# The energy error of a one-mode capture rate

A model trap couples to two harmonic modes, with phonon energies of 20 and 60 meV and Huang-Rhys factors $S$ of 10 and 5. In the Condon approximation its nonradiative capture rate is proportional to $G(W)$, the broadened Franck-Condon distribution at the released energy $W$. A single mode with $\hbar\omega_*=v/\lambda$ and $S_*=\lambda^2/v$ reproduces the zero-temperature mean $\lambda$ and variance $v$; here it is the 44.0 meV mode. How large an error in $W$ would do the same damage to the rate as this replacement?

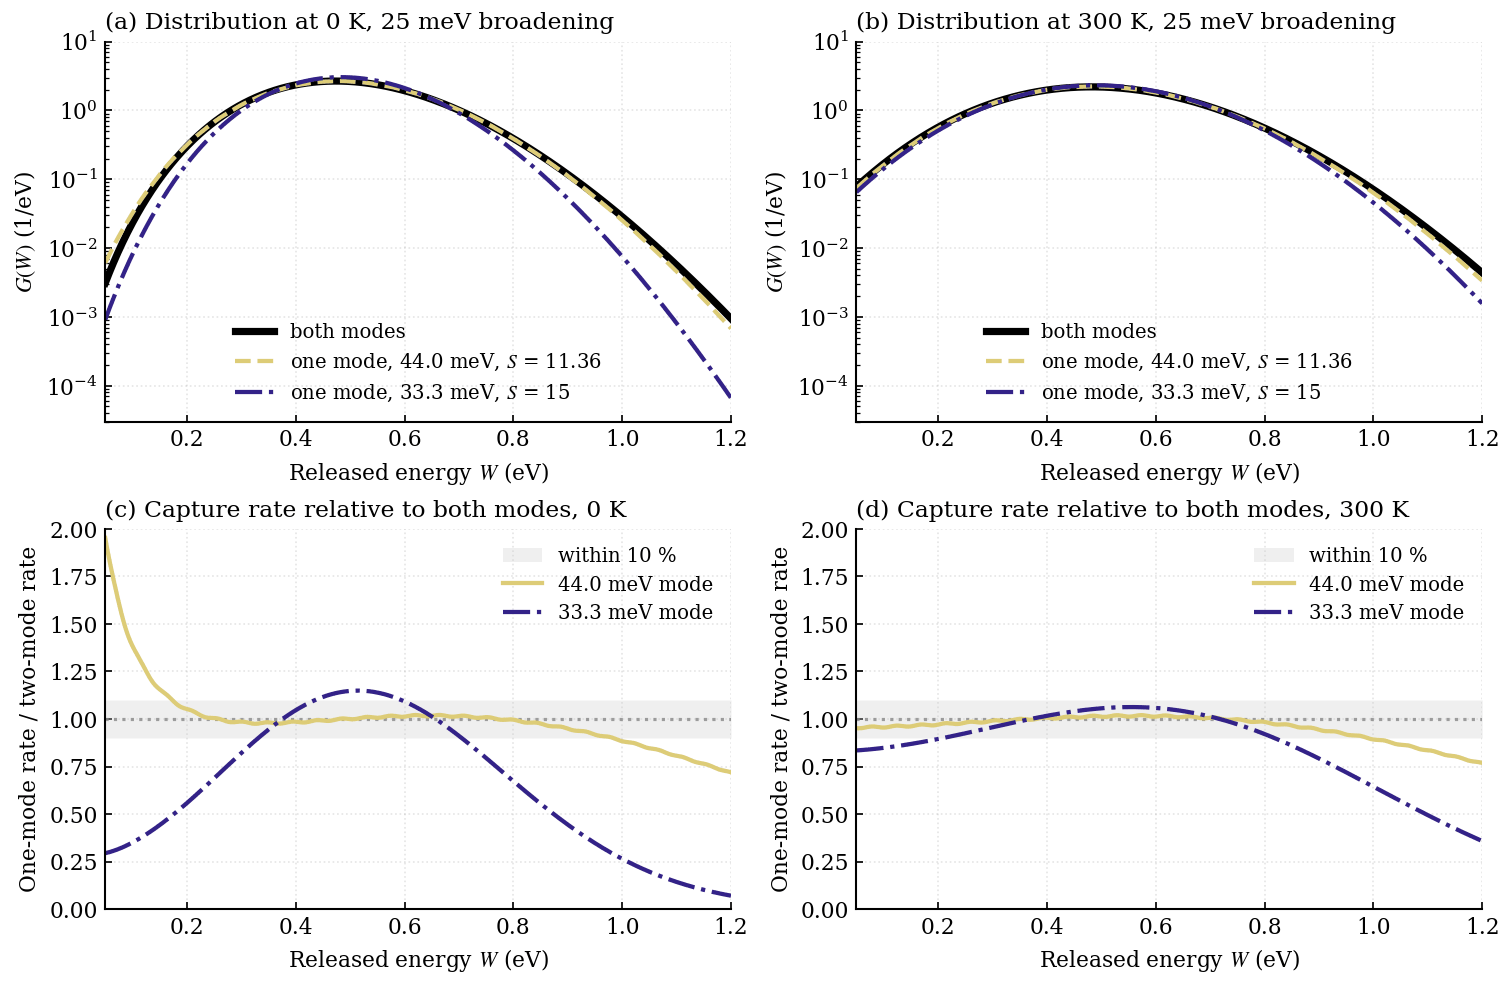

If $R$ is the rate ratio in panel (c), the equivalent displacement is

$$\delta W\approx\frac{\ln R}{d\ln G/dW},$$

with the slope taken from the black curve in panel (a).

**Upper tail, 1.1 eV.** The black curve falls from about $0.030$ to $0.00095\ \text{eV}^{-1}$ between 1.0 and 1.2 eV, a slope of $-17.3\ \text{eV}^{-1}$. The yellow curve in (c) gives $R=0.81\pm0.01$. With 10% reading error on each $G$,

$$\delta W=\frac{-0.211}{-17.3\ \text{eV}^{-1}}=12\pm1\ \text{meV}.$$

**Lower tail, 0.075 eV.** Between 0.05 and 0.10 eV the black curve climbs from about $0.0031$ to $0.023\ \text{eV}^{-1}$, a slope of $+40\ \text{eV}^{-1}$. Midway, $R=1.6\pm0.1$, so

$$\delta W=\frac{0.47}{40\ \text{eV}^{-1}}=12\pm2\ \text{meV}.$$

A 19% deficit and a 60% excess thus correspond to the same energy error, with the same sign: at both points the one-mode rate equals the two-mode rate at a $W$ about 12 meV higher. Both tails have moved down in energy, as expected when mean and variance are matched but the positive skewness is too small.

The 33.3 meV mode, which keeps $S=15$ and the mean but not the variance, fails differently. Its tails in (a) both move inward. Follow the $10^{-3}$ gridline on the high-energy side: the horizontal gap between the blue and black curves is its $\delta W$ there, with no slope needed. Compare it with 12 meV.

**Range of use.** For 10% accuracy in the rate at 0 K, the matched mode serves from $W\approx0.18$ to $0.98$ eV, each limit read to about 0.02 eV. At 300 K, panel (d) removes the lower limit within the plotted range and barely moves the upper one. If $W$ itself is uncertain by 50 meV, that uncertainty outweighs the one-mode error at both tail points evaluated here.

These limits belong to the chosen couplings and to the 25 meV broadening, which merges the phonon lines. With 10 meV the matched mode's lines separate, and at 0 K its rate is already 17% low at 0.56 eV, close to the centre of the distribution.